\section*{Margin comments: third harmonic of an off-state shunt stack}

\textbf{The statement.} A shunt stack of $N$ identical off devices has the differential capacitance $C(v)=\mathrm{d}q/\mathrm{d}v=NC_0(1+c_2v^2)$ in each device, with $C_0>0$. An imposed voltage $V\cos\omega t$ divides equally. The third-harmonic current then has the amplitude
\begin{equation}
|I_3|=\frac{\omega C_0|c_2|V^3}{4N^2}.
\end{equation}

\textbf{The problem.} A model SOI stack is driven at 900 MHz with a peak voltage of 10.0 V. The readings below were made for this exercise and rounded as data are. The current is written $i=-I_1\sin\omega t-I_3\sin3\omega t$, with $I_1>0$ and $I_3$ signed; the phase reading gives $I_3>0$.

\begin{center}
\begin{tabular}{ccc}
$N$ & $I_1$ (mA) & $I_3$ ($\mu$A)\\ \hline
4 & 14.2 & 43.6\\
8 & 14.1 & 11.4\\
16 & 14.2 & 2.8
\end{tabular}
\end{center}

The relative standard errors, rounding included, are $s_1=$ 1\,\% for each $I_1$ and $s_3=$ 4\,\% for each $I_3$, all independent. The voltage has the error $s_V=$ 1\,\%, common to all rows because the drive setting stays the same. The frequency is taken as free of error. Find $C_0$ and $c_2$ with their errors, and predict $I_3$ for 12 devices.

\paragraph{1. On ``divides equally''.}
Let no current leave the internal nodes, to the substrate or through the gates, and let all devices start uncharged. The same current then flows through each device, so all hold the same charge $q$. Where $C(v)>0$, $q(v)$ is strictly increasing, and equal charges mean equal voltages. Hence $v=(V/N)\cos\omega t$, nonlinearity included.

\paragraph{2. On ``constant total capacitance''.}
Each device is $N$ times as wide as a single device of capacitance $C_0$. The model lets width multiply the whole curve $C(v)$, so $c_2$ does not depend on $N$. At small voltage, $N$ capacitances $NC_0$ in series give $C_0$.

\paragraph{3. On the factor $1/4$.}
Integrating the differential capacitance gives the charge
\begin{equation}
q=NC_0\left(v+\frac{c_2v^3}{3}\right)
 =C_0V\cos\omega t+\frac{C_0c_2V^3}{3N^2}\cos^3\omega t .
\end{equation}
The cubic term carries $N$ from the width and $N^{-3}$ from the divided voltage, which leaves $N^{-2}$. With $\cos^3\theta=(3\cos\theta+\cos3\theta)/4$ and $i=\mathrm{d}q/\mathrm{d}t$,
\begin{equation}
I_1=\omega C_0V(1+\varepsilon_N),\qquad
I_3=\omega C_0V\varepsilon_N,\qquad
\varepsilon_N=\frac{c_2V^2}{4N^2}.
\end{equation}
The 3 from differentiating $\cos3\omega t$ cancels the 3 from integrating $v^2$. If capacitance is instead defined as $q/v=NC_0(1+\gamma v^2)$, the same charge requires $\gamma=c_2/3$. A coefficient quoted without its definition is therefore ambiguous by a factor of 3.

\paragraph{4. On turning the formula round.}
The nonlinearity also raises the fundamental, by the same amount $I_3$. Subtraction removes it:
\begin{equation}
C_0=\frac{I_1-I_3}{\omega V},\qquad
c_2=\frac{4N^2I_3}{V^2(I_1-I_3)} .
\end{equation}
Row by row, the data give

\begin{center}
\begin{tabular}{ccc}
$N$ & $C_0$ (fF) & $c_2$ (V$^{-2}$)\\ \hline
4 & 250.3 & 0.00197\\
8 & 249.1 & 0.00207\\
16 & 251.1 & 0.00202
\end{tabular}
\end{center}

Since the errors are relative, the rows are combined by geometric means, that is, with equal weights on the logarithms:
\begin{center}
$C_0=$ 250 fF,\qquad $c_2=$ 0.00202 V$^{-2}$.
\end{center}

\paragraph{5. On the sign of $c_2$.}
The amplitude $|I_3|$ alone leaves two solutions, since $I_3=-|I_3|$ also satisfies the inversion, with negative $c_2$. Could the fundamental decide? Between 4 and 16 devices, $I_1/(\omega C_0V)$ changes by $\varepsilon_4-\varepsilon_{16}$, here 0.29\,\% in magnitude. This is less than the error $s_1$ of one reading, so the sign is taken from the phase.

\paragraph{6. On how the errors carry through.}
To first order, the logarithmic derivatives of the inversion give, for one row,
\begin{equation}
\frac{\delta c_2}{c_2}=(1+\varepsilon_N)\left(\frac{\delta I_3}{I_3}-\frac{\delta I_1}{I_1}\right)-2\frac{\delta V}{V},
\end{equation}
\begin{equation}
\frac{\delta C_0}{C_0}=(1+\varepsilon_N)\frac{\delta I_1}{I_1}-\varepsilon_N\frac{\delta I_3}{I_3}-\frac{\delta V}{V}.
\end{equation}
Current errors are independent between rows, while the voltage error is shared. The geometric means therefore have the relative variances
\begin{equation}
u_c^2=\frac19\sum_N(1+\varepsilon_N)^2(s_1^2+s_3^2)+4s_V^2,
\end{equation}
\begin{equation}
u_C^2=\frac19\sum_N\left[(1+\varepsilon_N)^2s_1^2+\varepsilon_N^2s_3^2\right]+s_V^2 .
\end{equation}
The results are $u_c=$ 3.1\,\% for $c_2$ and $u_C=$ 1.2\,\% for $C_0$. Further rows at the same drive setting reduce the sums but leave the voltage terms, so $u_c$ cannot fall below $2s_V=$ 2.0\,\%.

\paragraph{7. On ``12 dB for each doubling''.}
At fixed $V$, $\omega$, $C_0$ and $c_2$, doubling $N$ divides $I_3$ by 4, a fall of $20\log_{10}4=$ 12.04 dB. The data can test this without the inferred parameters. For three points equally spaced in $\log N$, the least-squares slope depends on the end points alone, so the measured fall per doubling and its standard error are
\begin{equation}
S=10\log_{10}\frac{I_3(4)}{I_3(16)},\qquad
u_S=\frac{10\sqrt2\,s_3}{\ln10}.
\end{equation}
They come to 11.92 dB and 0.25 dB, and the predicted fall lies within one standard error. The middle point tests something else: for any power law in $N$,
\begin{equation}
K=\ln\frac{I_3(8)^2}{I_3(4)\,I_3(16)}
\end{equation}
vanishes. The data give 0.063, with a standard error $\sqrt6\,s_3=$ 0.098, so they show no curvature beyond one standard error.

\paragraph{8. On predicting another stack.}
For 12 devices at the same drive setting, inserting the two means gives $I_3=$ 4.96 $\mu$A. Its error does not follow from treating $C_0$, $c_2$ and $V$ as independent. Multiplying the two inversions shows why:
\begin{equation}
C_0c_2=\frac{4N^2I_3}{\omega V^3}
\quad\Longrightarrow\quad
I_3(12)=\frac{1}{12^2}\left[\prod_{N=4,8,16}N^2I_3(N)\right]^{1/3}.
\end{equation}
Both the voltage and the fundamental readings cancel. The relative error is $s_3/\sqrt3=$ 2.3\,\%, whereas the assumption of independence would give $\sqrt{u_C^2+u_c^2+9s_V^2}=$ 4.5\,\%. A voltage calibration error shifts the inferred parameters, yet leaves the prediction at that drive setting unchanged.

The third-harmonic current $I_3$ is plotted against the number of devices $N$ on logarithmic axes, at 900 MHz and a peak voltage of 10.0 V, with $C_0$ and $c_2$ fixed at their geometric means. The three readings lie close to the straight line of slope $-2$, and the prediction for 12 devices sits on this line between the last two readings.

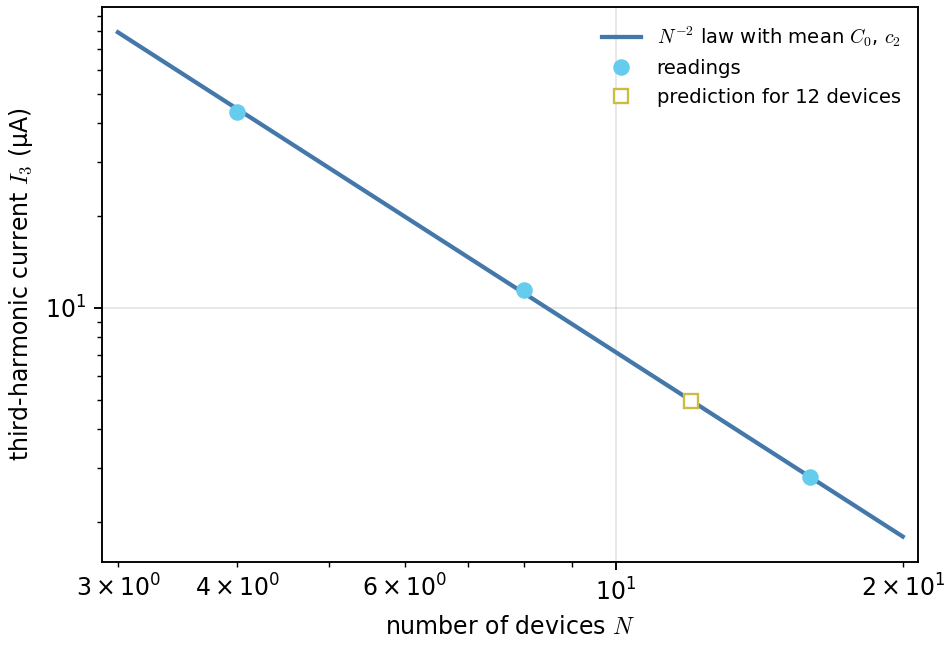

